# Root-exponential convergence of even-tempered Gaussian expansions

## The 2p state of C⁵⁺

Consider one nonrelativistic electron bound to a fixed point nucleus of charge $Z=6$. With $a_0$ the Bohr radius and $E_h$ the hartree, measure lengths in units of $2a_0/Z$ and energies in units of the 2p binding energy $Z^2E_h/8$, which is 122 eV. Then

$$H=-\nabla^2-\frac4r,\qquad \psi=z\,e^{-r},\qquad H\psi=-\psi ,$$

and $\psi$ has the lowest energy among functions of the form $zf(r)$.

The even-tempered basis consists of the $n$ functions $z\,e^{-\alpha_kr^2}$ with $\alpha_k=\alpha_0\beta^k$, $\beta>1$ and $k=0,\dots,n-1$. Define, for every integer $k$,

$$h=\ln\beta,\qquad \omega=\frac{2\pi}{h},\qquad \tau_k=\frac1{4\alpha_k}=\tau_0e^{-kh}.$$

The indices $k\ge n$ label the omitted tight functions, and $k<0$ the omitted diffuse ones.

Let $\eta_n$ be the lowest Rayleigh–Ritz eigenvalue of $H+1$ in this basis, that is, the energy error divided by the binding energy. Write $\|u\|^2=\langle u|u\rangle$ and $\|u\|_1^2=\langle u|1-\nabla^2|u\rangle$. For any function $u=\psi+\delta$ in the span of the basis, $(H+1)\psi=0$ and the variational principle give

$$0\le\eta_n\le\eta[u]=\frac{\|\delta\|_1^2-4\langle\delta|r^{-1}|\delta\rangle}{\|u\|^2}\le\frac{\|\delta\|_1^2}{\|u\|^2}.\tag{1}$$

Both derivations below lead to the choice

$$h=\frac{2\pi}{\sqrt{5n}},\qquad \tau_0=\frac{\pi^2}{h},\tag{2}$$

and show that with it $\eta_n$ is at most a power of $n$ times $\exp(-\pi\sqrt{5n})$. The sign $\sim$ means that the ratio of the two sides tends to one.

## First derivation: a Fourier series in momentum space

### The trial function

Up to constant factors, the Fourier transform of $\psi$ is $p_z\phi_0$ with $\phi_0=x^{-3}$ and $x=1+p^2$. That of $z\,e^{-\alpha r^2}$ is $p_ze^{-\tau p^2}$ with $\tau=1/(4\alpha)$. Drop the common factor $p_z$ and use the inner product $\int_0^\infty p^4\phi^*\chi\,dp$. Beta integrals give

$$\|\phi_0\|^2=\frac{3\pi}{512},\qquad \|\phi_0\|_1^2=2\|\phi_0\|^2 .$$

For $|\tau\rangle=e^{-\tau p^2}$ and $\sigma=\tau+\tau'$, the matrix elements are

$$\langle\tau|\tau'\rangle=\frac{3\sqrt\pi}{8\sigma^{5/2}},\qquad \langle\tau|p^2|\tau'\rangle=\frac{15\sqrt\pi}{16\sigma^{7/2}},\qquad \langle\tau|r^{-1}|\tau'\rangle=\frac1{4\sigma^2\sqrt{\tau\tau'}}.\tag{3}$$

The third follows from position space, where the ratio of the Coulomb element to the overlap is $4\sqrt{\alpha+\alpha'}/(3\sqrt\pi)$.

Introduce the infinite series

$$S(x)=\frac h2\sum_{k=-\infty}^{\infty}\tau_k^3\,e^{-\tau_kx},$$

and take as trial function $u$ its terms with $0\le k<n$. Then

$$u-\phi_0=\delta_{\rm d}-\delta_>-\delta_< ,$$

where $\delta_{\rm d}=S-\phi_0$ is the discretisation error, $\delta_>$ collects the terms with $k\ge n$, and $\delta_<$ those with $k<0$.

### Discretisation

Replacing $x$ by $\beta x$ in $x^3S(x)$ shifts the summation index by one. Hence $x^3S$ is periodic in $y=\ln x$ with period $h$. In its Fourier coefficients the sum over $k$ joins the integrals over one period into an integral over the whole line:

$$\frac1h\int_0^h x^3S\,e^{-ij\omega y}\,dy=\frac12\int_{-\infty}^\infty(\tau_0e^y)^3e^{-\tau_0e^y}e^{-ij\omega y}\,dy=\frac12\,\tau_0^{\,ij\omega}\,\Gamma(3-ij\omega).$$

The coefficient with $j=0$ equals one, so

$$\delta_{\rm d}=\phi_0\,\mathrm{Re}\sum_{j\ge1}\Gamma(3-ij\omega)\,(\tau_0x)^{ij\omega}.\tag{4}$$

The first harmonic has amplitude $\gamma=|\Gamma(3+i\omega)|$. The recurrence and reflection formulas of the gamma function give

$$\gamma^2=\frac{\pi\omega(1+\omega^2)(4+\omega^2)}{\sinh\pi\omega}\sim2\pi\omega^5e^{-\pi\omega}\qquad(\omega\to\infty).$$

The same formula shows that the higher harmonics together are $o(\gamma)$, uniformly in $x$. Thus $\delta_{\rm d}$ is, to leading order, $\gamma\phi_0$ times a cosine of $\omega\ln x$ plus a constant phase. By the Riemann–Lebesgue lemma the mean of the squared cosine tends to $1/2$, and therefore

$$\|\delta_{\rm d}\|_1^2\sim\tfrac12\gamma^2\|\phi_0\|_1^2=\gamma^2\|\phi_0\|^2 .$$

To estimate the Coulomb term of (1), use Euler's integral

$$\Gamma(3-i\omega)\,x^{-3+i\omega}=\int_0^\infty\tau^{2-i\omega}e^{-\tau x}\,d\tau .$$

Insert the third element of (3) and change variables to $\sigma$ and $\tau/\sigma$. The double integral factorises into $\tfrac14\Gamma(3)\,B(\tfrac52+i\omega,\tfrac52-i\omega)$, with $B$ the beta function, so that

$$\langle x^{-3+i\omega}|r^{-1}|x^{-3+i\omega}\rangle=\frac{|\Gamma(\frac52+i\omega)|^2}{48\gamma^2}=O(\omega^{-1}).$$

Since $r^{-1}$ is a positive operator with real matrix elements, the real part of any phase multiple of this function has an expectation value no larger. The Coulomb term of $\delta_{\rm d}$ is therefore $o(\gamma^2)$, and

$$\frac{\langle\delta_{\rm d}|H+1|\delta_{\rm d}\rangle}{\|\phi_0\|^2}\sim2\pi\omega^5e^{-2\pi^2/h}.\tag{5}$$

### The two cutoffs

The squared norm of the tight remainder is

$$\|\delta_>\|_1^2=\frac{h^2}{4}\sum_{j,k\ge n}\tau_j^3\tau_k^3\,e^{-\tau_j-\tau_k}\langle\tau_j|1+p^2|\tau_k\rangle .$$

As $\tau_n\to0$ the exponentials tend to one, and by (3) the kinetic element exceeds the overlap by the diverging factor $5/(2\sigma)$. As $h\to0$ the sums become integrals with measure $d\tau/\tau$:

$$\|\delta_>\|_1^2\sim\frac{15\sqrt\pi}{64}\int_0^{\tau_n}\!\!\int_0^{\tau_n}\frac{\tau^2\tau'^2}{(\tau+\tau')^{7/2}}\,d\tau\,d\tau' .$$

Put $\tau'=s\tau$ in the half $\tau'<\tau$ of the square and double the result. This gives

$$\frac{\|\delta_>\|_1^2}{\|\phi_0\|^2}\sim C\tau_n^{5/2}=C\tau_0^{5/2}e^{-5nh/2},\qquad C=\frac{32}{\sqrt\pi}\int_0^1\frac{s^2\,ds}{(1+s)^{7/2}},\tag{6}$$

and $C$ has the value 0.960.

For the diffuse remainder take $\tau_0\ge3$. Because $x\ge1$, the function $\tau^3e^{-\tau x}$ decreases for $\tau\ge\tau_0$, and the sum is bounded by its integral:

$$0<\delta_<\le\frac12\int_{\tau_0}^\infty\tau^2e^{-\tau x}\,d\tau\le\tau_0^2e^{-\tau_0x}.$$

The elements (3) then give

$$\|\delta_<\|_1^2=O\!\left(\tau_0^{3/2}e^{-2\tau_0}\right).\tag{7}$$

### Balance

Setting $\tau_0=\pi^2/h$ makes the exponential in (7) equal to that in (5) and contributes a power of $h$ to (6). Two exponentials remain: $e^{-2\pi^2/h}$, which rises with $h$, and $e^{-5nh/2}$, which falls. The larger of them is least when

$$\frac{2\pi^2}{h}=\frac{5nh}{2}.$$

This is (2), with $\omega=\sqrt{5n}$. As $n\to\infty$ it gives $h\to0$, $\tau_n\to0$ and $\tau_0\to\infty$, as the estimates require.

The contributions (5), (6) and (7) now share the factor $e^{-\pi\omega}$ and carry the powers $\omega^5$, $\omega^{5/2}$ and $\omega^{3/2}$. The first dominates, and by the Cauchy–Schwarz inequality for the nonnegative form of $H+1$ the cross terms are of lower order too. Since $\|u\|\to\|\phi_0\|$,

$$\boxed{\;\eta_n\le\eta[u]\sim2\pi\,(5n)^{5/2}\exp\!\left(-\pi\sqrt{5n}\right)\;}\tag{8}$$

The cutoff power $5/2$ in (6) is fixed by the angular momentum. For a nodeless hydrogenic state of angular momentum $\ell$, scaled to decay as $e^{-r}$, one has $\phi_0=x^{-\ell-2}$ and the weight $p^{2\ell+2}$. The series contains $\tau_k^{\ell+2}$ and the kinetic element is proportional to $\sigma^{-\ell-5/2}$, so the tight error scales as $\tau_n^{\ell+3/2}$. The first harmonic has amplitude $2|\Gamma(\ell+2+i\omega)|/\Gamma(\ell+2)$, whose square retains the factor $e^{-\pi\omega}$. The balance becomes $h=2\pi/\sqrt{(2\ell+3)n}$, with error $\exp[-\pi\sqrt{(2\ell+3)n}]$ up to a power of $n$. For a 1s state the cutoff factor is thus $e^{-3nh/2}$ and the balanced error is $\exp(-\pi\sqrt{3n})$ up to such a power.

## Second derivation: orthogonality and residues in position space

### The residual as an analytic function

Represent $zf(r)$ by its radial factor $f$. Dropping the angular constant,

$$\langle f|g\rangle=\int_0^\infty r^4f^*g\,dr,\qquad \langle f|g\rangle_1=\int_0^\infty r^4\left(f^*g+f'^*g'\right)dr .$$

The target $f=e^{-r}$ has $\|f\|=\sqrt3/2$. With $g_\alpha=e^{-\alpha r^2}$ and $\alpha=e^t$, its Gaussian transform is

$$e^{-r}=\int_{-\infty}^\infty W(t)\,g_{e^t}(r)\,dt,\qquad W(t)=\frac1{2\sqrt\pi}\exp\!\left(-\frac t2-\frac{e^{-t}}4\right).$$

Now let $u$ be the orthogonal projection of $f$ on the basis in the inner product $\langle\cdot|\cdot\rangle_1$. Call the real residual $\rho=f-u$ and its norm $d=\|\rho\|_1$. Orthogonality gives

$$d^2=\langle\rho|f\rangle_1=\int_{-\infty}^\infty G(t)\,dt,\qquad G(t)=W(t)\,\langle\rho|g_{e^t}\rangle_1 .$$

It also makes $G$ vanish at the $n$ points $t_k=\ln\alpha_k$ with $0\le k<n$.

A Gaussian is normalisable when $\mathrm{Re}\,\alpha>0$, so $G$ is analytic in the strip $|\mathrm{Im}\,t|<\pi/2$. On the line $\mathrm{Im}\,t=\theta$,

$$|W|^2=\frac{e^{-\cos\theta/(2|\alpha|)}}{4\pi|\alpha|},\qquad \|g_\alpha\|_1^2=\frac{3\sqrt\pi}{8\,(2\,\mathrm{Re}\,\alpha)^{5/2}}\left(1+\frac{5|\alpha|^2}{\mathrm{Re}\,\alpha}\right).$$

Introduce $v=\cos\theta/(4|\alpha|)$, so that $\mathrm{Re}\,\alpha=\cos^2\theta/(4v)$. The Cauchy–Schwarz inequality yields

$$|G(t)|\le\frac{d\,m(v)}{\cos^3\theta},\qquad m(v)=Kv^{5/4}\left(v+\tfrac54\right)^{1/2}e^{-v},\qquad K^2=\frac3{\sqrt{2\pi}}.\tag{9}$$

The integral of $|G|$ along this line is therefore at most $dM/\cos^3\theta$, where $M=\int_0^\infty m(v)\,dv/v$ has the value 1.54.

### The contour integral

Fix $0<\theta<\pi/2$ and integrate $G(t)/(e^{i\omega(t-t_0)}-1)$ counterclockwise around a rectangle with horizontal sides at $\mathrm{Im}\,t=\pm\theta$. Place the vertical sides midway between neighbouring points $t_k$, where the denominator has modulus at least one. Their contributions vanish as they recede, because $m$ tends to zero at both ends of its range.

Each point $t_k$ contributes $hG(t_k)$ by the residue theorem. On the upper side use $-1/(e^w-1)=1+1/(e^{-w}-1)$ and move the integral of the first term to the real axis. The result is

$$h\sum_{k=-\infty}^\infty G(t_k)-\int_{-\infty}^\infty G\,dt=\int_{\mathrm{Im}\,t=\theta}\frac{G\,dt}{e^{-i\omega(t-t_0)}-1}+\int_{\mathrm{Im}\,t=-\theta}\frac{G\,dt}{e^{i\omega(t-t_0)}-1}.$$

Both denominators have modulus at least $e^{\omega\theta}-1$. The terms with $0\le k<n$ are zero, and for the others (9) applies on the real axis with $v=\tau_k$. Since the integral on the left is $d^2$, division by $d$ gives

$$d\le\frac{2M}{\cos^3\theta\,(e^{\omega\theta}-1)}+h\sum_{k<0}m(\tau_k)+h\sum_{k\ge n}m(\tau_k).$$

For $\omega>6/\pi$ choose $\theta=\pi/2-3/\omega$. For $\tau_0\ge7/4$ the function $m$ decreases beyond $\tau_0$, so the first sum is bounded by an integral. In the second sum, $m(v)\le(\sqrt5/2)Kv^{5/4}$ leaves a geometric series. Hence $d\le D$, where

$$D=\frac{2M}{\sin^3(3/\omega)\,(e^{\pi\omega/2-3}-1)}+\int_{\tau_0}^\infty m(v)\,\frac{dv}v+\frac{\sqrt5\,K\,h\,\tau_0^{5/4}e^{-5nh/4}}{2\,(1-e^{-5h/4})}.\tag{10}$$

### Balance

For small $h$ and large $\tau_0$ the three terms of (10) are of order

$$\omega^3e^{-\pi^2/h},\qquad \tau_0^{3/4}e^{-\tau_0},\qquad \tau_0^{5/4}e^{-5nh/4}.$$

Equating the exponents, $\pi^2/h=\tau_0=5nh/4$, gives (2) again, and then $D=O(\omega^3e^{-\pi\omega/2})$ with $\omega=\sqrt{5n}$. The triangle inequality gives $\|u\|\ge\sqrt3/2-D$. Whenever $D<\sqrt3/2$, it follows from (1) that

$$\boxed{\;\eta_n\le\frac{D^2}{(\sqrt3/2-D)^2}=O\!\left(n^3\exp\!\left(-\pi\sqrt{5n}\right)\right)\;}\tag{11}$$

## Values for C⁵⁺

In the table the exponents follow (2). The Ritz error $\eta_n$ and the error $\eta[u]$ of the trial function of the first derivation are computed from the matrix elements (3).

| $n$ | $\beta$ | Ritz error $\eta_n$ | Trial error $\eta[u]$ | Asymptotic form in (8) | Bound in (11) |
|---|---|---|---|---|---|
| 5 | 3.51 | 0.0015 | 0.00202 | 0.00296 | 0.0413 |
| 10 | 2.43 | 1.2 × 10⁻⁵ | 1.91 × 10⁻⁵ | 2.50 × 10⁻⁵ | 2.65 × 10⁻⁴ |
| 20 | 1.87 | 7.9 × 10⁻⁹ | 1.18 × 10⁻⁸ | 1.43 × 10⁻⁸ | 1.81 × 10⁻⁷ |

In each row the Ritz error lies below the trial error, and both lie below the bound in (11). For $n=10$ the exponents run from 0.203 to 602 in units of $a_0^{-2}$, and the Ritz energy lies 1.4 meV above the 2p level.

Compared with the bound in (11), the asymptotic form in (8) lies much closer to the tabulated Ritz and trial errors, as the plot against $\sqrt n$ shows for exponents that follow (2). On the logarithmic scale both curves and both sets of points fall along nearly straight, nearly parallel lines, the mark of root-exponential convergence. At $n=20$ the asymptotic form exceeds the Ritz error by a factor of 1.8, and the bound exceeds it by a factor of 23.

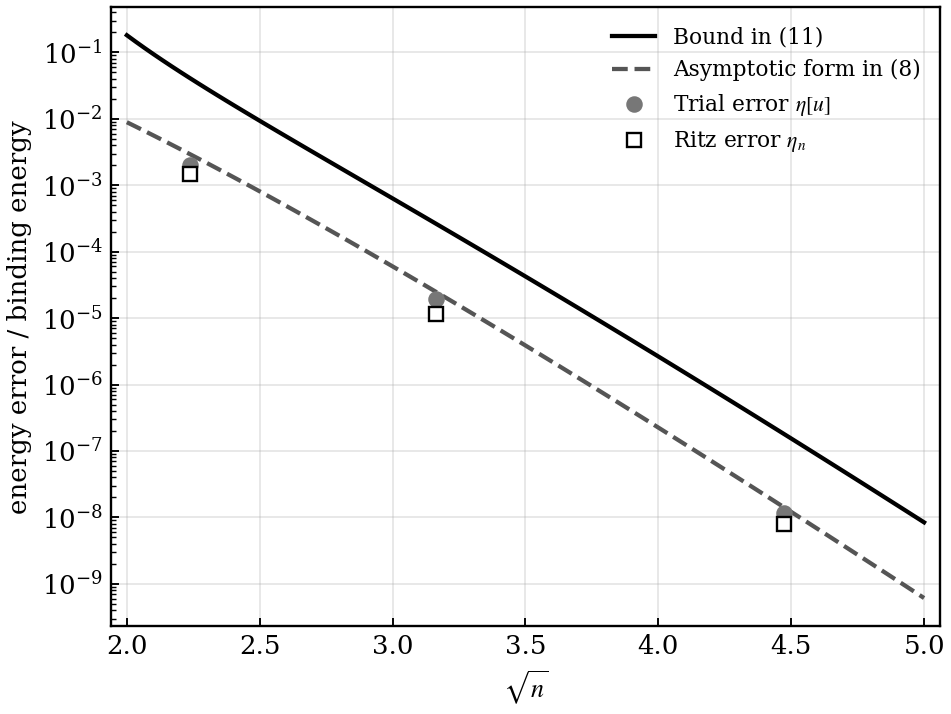

## What each route assumes

**Both routes** use the one-electron Hamiltonian with a point nucleus and a state that is the lowest of its symmetry. These premises give (1), which makes the energy error nonnegative and quadratic in the error of the function. Both take geometrically spaced exponents and let the whole set change with $n$: under (2), $h$ and $\alpha_0$ fall as $n^{-1/2}$ while the largest exponent grows without limit.

**The first route** assumes that the momentum-space radial factor is a power of $1+p^2$. Together with the geometric spacing, this makes the relative discretisation error periodic in $\ln(1+p^2)$. The route prescribes the expansion coefficients, evaluates the Coulomb term, and takes the limits $h\to0$, $\tau_n\to0$ and $\tau_0\to\infty$. Its factor $e^{-2\pi^2/h}$ comes from the decay of the gamma function in the imaginary direction. It delivers an asymptotic equality, with prefactor, for the energy error of one trial function.

**The second route** assumes a Gaussian transform whose integrand is analytic for $|\mathrm{Im}\,t|<\pi/2$ and has an integrable norm along each horizontal line in that strip. It prescribes no coefficients and discards the Coulomb term by its sign. Its factor $e^{-2\pi^2/h}$ comes from the half-width $\pi/2$ of the strip, which is the condition $\mathrm{Re}\,\alpha>0$. It delivers an inequality at finite $n$, valid for $\omega>6/\pi$, $\tau_0\ge7/4$ and $D<\sqrt3/2$. Its bound has the power $n^3$ where the first route has $n^{5/2}$.

For the Ritz energy both results are upper bounds. Further optimisation of $\alpha_0$ and $\beta$ cannot raise that energy, so the best even-tempered basis of $n$ functions converges at least as fast as (8).